# Charge efficiency of plasma anodisation by O⁻ and O²⁻

In plasma anodisation a positively biased silicon wafer draws negative charge from an oxygen plasma through the growing oxide. Oxygen ions build SiO₂; electrons that cross the film add to the current without bringing oxygen. The derivation below converts the total current density into a growth rate and shows how the rate depends on the charge of the oxygen ion.

The result is

$$
\frac{dX}{dt}=\frac{f\,j}{2\,z\,e\,N},
$$

where $X$ is the oxide thickness, $j$ the magnitude of the current density, $f$ the fraction of it carried by oxygen ions, $ze$ the magnitude of the charge of one ion, and $N$ the number of SiO₂ formula units per volume of oxide. The elementary charge $e$ is positive. Each ion contains one oxygen atom: $z=1$ denotes O⁻ and $z=2$ denotes the atomic ion O²⁻.

## 1. Geometry and premises

Let the $x$ axis point from the plasma to the silicon. Choose a marker plane inside the oxide that is already present, parallel to the surface and fixed to the oxide network. All fluxes are counted through this plane, per area and time, and are positive towards the silicon.

The premises are:

1. **One dimension.** Current, composition and thickness are uniform across the area considered.
2. **Two carriers.** Electrons and oxygen ions of charge $-ze$ cross the plane, both towards the silicon. No other charged species and no neutral oxygen cross it.
3. **Complete incorporation.** Every oxygen atom that crosses the plane becomes part of new, stoichiometric SiO₂ between the plane and the silicon. No mobile oxygen is stored there.
4. **Unchanged outer oxide.** The oxide between the plasma and the plane keeps its thickness and composition. The plasma replaces the oxygen that leaves this layer, and its outer surface is neither etched nor coated.
5. **Constant density.** The new oxide has the same constant $N$ throughout.
6. **Steady electrical state.** The oxide stores no net charge and the field at each plane is constant in time. The displacement current is then zero, and the conduction current density is the same at every depth.

## 2. From current to oxygen flux

Let $\Gamma_i$ be the number flux of ions and $\Gamma_e$ that of electrons. Each carrier contributes its charge times its flux, so the signed current density along $x$ is

$$
J=-ze\,\Gamma_i-e\,\Gamma_e .
$$

Both terms are negative because negative charge moves in the positive $x$ direction. The magnitude is therefore the sum

$$
j=|J|=ze\,\Gamma_i+e\,\Gamma_e .
$$

The ionic fraction is defined as a fraction of current, not of particle number:

$$
f=\frac{ze\,\Gamma_i}{j}.
$$

Solving this definition for the ion flux, and then the current sum for the electron flux, gives

$$
\Gamma_i=\frac{f\,j}{ze},\qquad
\Gamma_e=\frac{(1-f)\,j}{e}.
$$

Since one ion contains one oxygen atom, $\Gamma_i$ is also the flux of oxygen atoms. The number of electrons that cross the plane per ion is

$$
\frac{\Gamma_e}{\Gamma_i}=\frac{z(1-f)}{f}.
$$

## 3. From oxygen flux to growth rate

Let $y$ be the thickness of oxide between the marker plane and the silicon. A unit area of this layer contains $Ny$ formula units of SiO₂. Each unit holds two oxygen atoms, so the layer contains $2Ny$ oxygen atoms per area.

By premise 3, this number grows at the rate at which oxygen atoms cross the plane:

$$
\frac{d}{dt}(2Ny)=\Gamma_i .
$$

With $N$ constant,

$$
\frac{dy}{dt}=\frac{\Gamma_i}{2N}.
$$

The total thickness $X$ is $y$ plus the thickness of the outer oxide. The latter is constant by premise 4, so $dX/dt=dy/dt$. Inserting the ion flux from section 2 yields

$$
\boxed{\frac{dX}{dt}=\frac{f\,j}{2zeN}}
$$

The factor 2 comes from the two oxygen atoms in SiO₂. The factor $z$ comes from the charge that accompanies each atom. They are separate factors, and both remain for O²⁻.

The same balance covers an ion that contains $m$ oxygen atoms. The oxygen flux is then $m\Gamma_i$, and the rate becomes $mfj/(2zeN)$. A molecular ion O₂²⁻, with $m=2$ and $z=2$, thus gives the same rate as O⁻ at equal $f$, $j$ and $N$. It must be distinguished from the atomic ion O²⁻.

## 4. Check by charge balance

The growth reaction must conserve atoms and charge. For ions of charge $-ze$ it reads

$$
\mathrm{Si}+2\,\mathrm{O}^{z-}\longrightarrow \mathrm{SiO_2}+2z\,e^- ,
$$

where $e^-$ denotes an electron released to the silicon. The two ions bring the charge $-2ze$, and the neutral oxide retains none of it, so $2z$ electrons are released per formula unit.

Formula units form at the rate $N\,dX/dt$ per area. The electron flux delivered to the silicon is the sum of the electrons that crossed the oxide and those released by the reaction:

$$
\frac{(1-f)j}{e}+2zN\frac{dX}{dt}
=\frac{(1-f)j}{e}+\frac{fj}{e}
=\frac{j}{e}.
$$

The external circuit therefore receives the full current density $j$, whatever the values of $f$ and $z$. A reading of the total current alone does not determine either of them.

## 5. Two measures of charge efficiency

**Efficiency per ionic charge.** Divide the number of formula units formed by the number of elementary charges carried by the ions:

$$
\eta_i=\frac{N\,dX/dt}{fj/e}=\frac{1}{2z}.
$$

This is $1/2$ for O⁻ and $1/4$ for O²⁻. Singly charged transport gives twice the growth per ionic charge, because the same charge brings twice as many oxygen atoms.

**Efficiency per total charge.** Divide instead by all elementary charges that cross the plane:

$$
\eta=\frac{N\,dX/dt}{j/e}=\frac{f}{2z}.
$$

The electron current enters here through $f$. For a thickness increase $\Delta X$ at constant $f$ and $j$, the required time and total charge per area are

$$
\Delta t=\frac{2zeN\,\Delta X}{fj},\qquad
Q=j\,\Delta t=\frac{2zeN\,\Delta X}{f}.
$$

At given $f$, $N$ and $\Delta X$, the charge $Q$ does not depend on $j$. A larger current density shortens the process without lowering the charge it needs.

## 6. What the factor of two holds fixed

The factor of two compares O⁻ and O²⁻ at equal ionic current density $fj$. A comparison at equal particle fluxes gives another answer. If $\Gamma_i$ is the same for both ions, section 3 gives the same growth rate for both.

The difference then appears in the current. Keep $\Gamma_i$ and $\Gamma_e$ fixed, and let $f_1$ and $f_2$ be the ionic fractions for $z=1$ and $z=2$:

$$
f_1=\frac{\Gamma_i}{\Gamma_i+\Gamma_e},\qquad
f_2=\frac{2\Gamma_i}{2\Gamma_i+\Gamma_e}=\frac{2f_1}{1+f_1}.
$$

The last form follows on dividing numerator and denominator by $\Gamma_i+\Gamma_e$. In the limit $\Gamma_e/\Gamma_i\to\infty$, the ratio $f_2/f_1$ tends to 2. The doubled fraction then compensates the doubled charge in the growth formula.

Thickness and current data yield a combination of the two unknowns. Rearranging the growth law gives

$$
\frac{f}{z}=\frac{2eN}{j}\frac{dX}{dt}.
$$

Since $f\le 1$ and $z$ is 1 or 2, a ratio above $1/2$ requires $z=1$ and thereby fixes $f$ as well. A ratio of $1/2$ or less is compatible with both values of $z$, and one of the two unknowns must then be known independently to separate $f$ from $z$.

## 7. Change of charge state and mixed ions

Suppose that O⁻ captures an electron on its way through the oxide and continues as O²⁻. The oxygen flux stays the same at every depth in the outer oxide, because that layer neither gains nor loses oxygen. The current density is also uniform by premise 6. Hence

$$
\frac{f}{z}=\frac{e\Gamma_i}{j}
$$

is the same on both sides of the capture region. The charge number $z$ doubles there, and so does $f$. The growth formula remains valid if $f$ and $z$ are taken at the same plane.

If both ions cross one plane, let O⁻ carry the share $w$ of the ionic current and O²⁻ the share $1-w$. Their fluxes are

$$
\Gamma_1=\frac{wfj}{e},\qquad \Gamma_2=\frac{(1-w)fj}{2e}.
$$

Adding them and dividing by $2N$ gives

$$
\frac{dX}{dt}=\frac{\Gamma_1+\Gamma_2}{2N}=\frac{(1+w)\,fj}{4eN}.
$$

For $w=1$ this is the O⁻ result, and for $w=0$ the O²⁻ result. Comparison with the single-ion formula defines an effective charge number $z_{\rm eff}=2/(1+w)$.

## 8. Current and ionic fraction that vary in time

The atom balance of section 3 holds at each instant. If $j(t)$ denotes the conduction current density at the marker plane, premise 6 is not needed for this balance. Integration over a process of duration $t_p$ at constant $z$ gives

$$
\Delta X=\frac{1}{2zeN}\int_0^{t_p}f(t)\,j(t)\,dt
=\frac{\bar f\,Q}{2zeN},
$$

with

$$
Q=\int_0^{t_p}j\,dt,\qquad
\bar f=\frac{1}{Q}\int_0^{t_p}f\,j\,dt .
$$

The relevant mean of $f$ is thus weighted by charge, not by time. As an example, take $j=j_0t/t_p$ and $f=f_0(1+t/t_p)$, with $f_0$ small enough that $f$ stays below 1. The integrals are

$$
Q=\frac{j_0t_p}{2},\qquad
\int_0^{t_p}fj\,dt=f_0j_0t_p\left(\frac12+\frac13\right)=\frac{5}{6}f_0j_0t_p .
$$

Their ratio is $\bar f=5f_0/3$, whereas the time average of $f$ is $3f_0/2$. The charge-weighted mean is larger because more charge passes while $f$ is high.

## 9. Numerical illustration: a current carried mostly by electrons

Consider a total current density of 50 mA/cm² and an ionic fraction of 0.001, both constant. The model oxide has an assumed density $N$ of 2.2 × 10²² formula units per cm³. The target is a thickness increase of 10 nm.

The ionic current density is $fj=$ 0.0500 mA/cm². For O⁻ it corresponds to an oxygen flux of 3.12 × 10¹⁴ atoms per cm² and second. Division by $2N$ gives a growth rate of 0.0709 nm/s. For O²⁻ at the same $f$ and $j$, the flux and the growth rate are half as large.

| Quantity | O⁻ ($z=1$) | O²⁻ ($z=2$) |
|---|---:|---:|
| Growth rate (nm/s) | 0.0709 | 0.0355 |
| Time for the target thickness (s) | 141 | 282 |
| Total charge per area (C/cm²) | 7.05 | 14.1 |
| Electrons crossing per ion | 999 | 1998 |
| Elementary charges per SiO₂ unit | 2000 | 4000 |

These rates and charges are results of the model with its assumed $N$. A growth rate of 0.0355 nm/s at this current density would follow equally from O²⁻ with $f=$ 0.001 or from O⁻ with $f=$ 5.00 × 10⁻⁴, since both cases have the same $f/z$.

The ionic fraction $f$ is varied in the figure, which shows the growth rate for both ions at fixed $j=$ 50 mA/cm² and $N=$ 2.2 × 10²² cm⁻³. Both rates rise in proportion to $f$, with half the slope for O²⁻. The horizontal line at 0.0355 nm/s meets the O⁻ line at $f=$ 5.00 × 10⁻⁴ and the O²⁻ line at $f=$ 0.001, so this rate alone does not identify the ion.

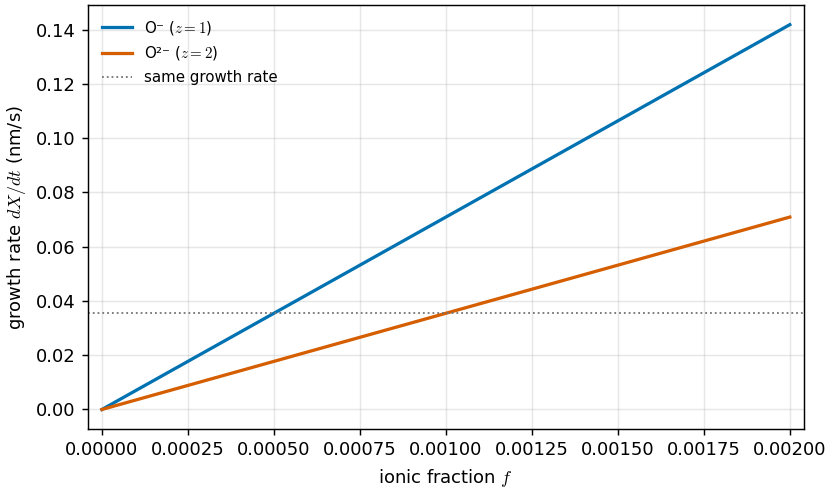

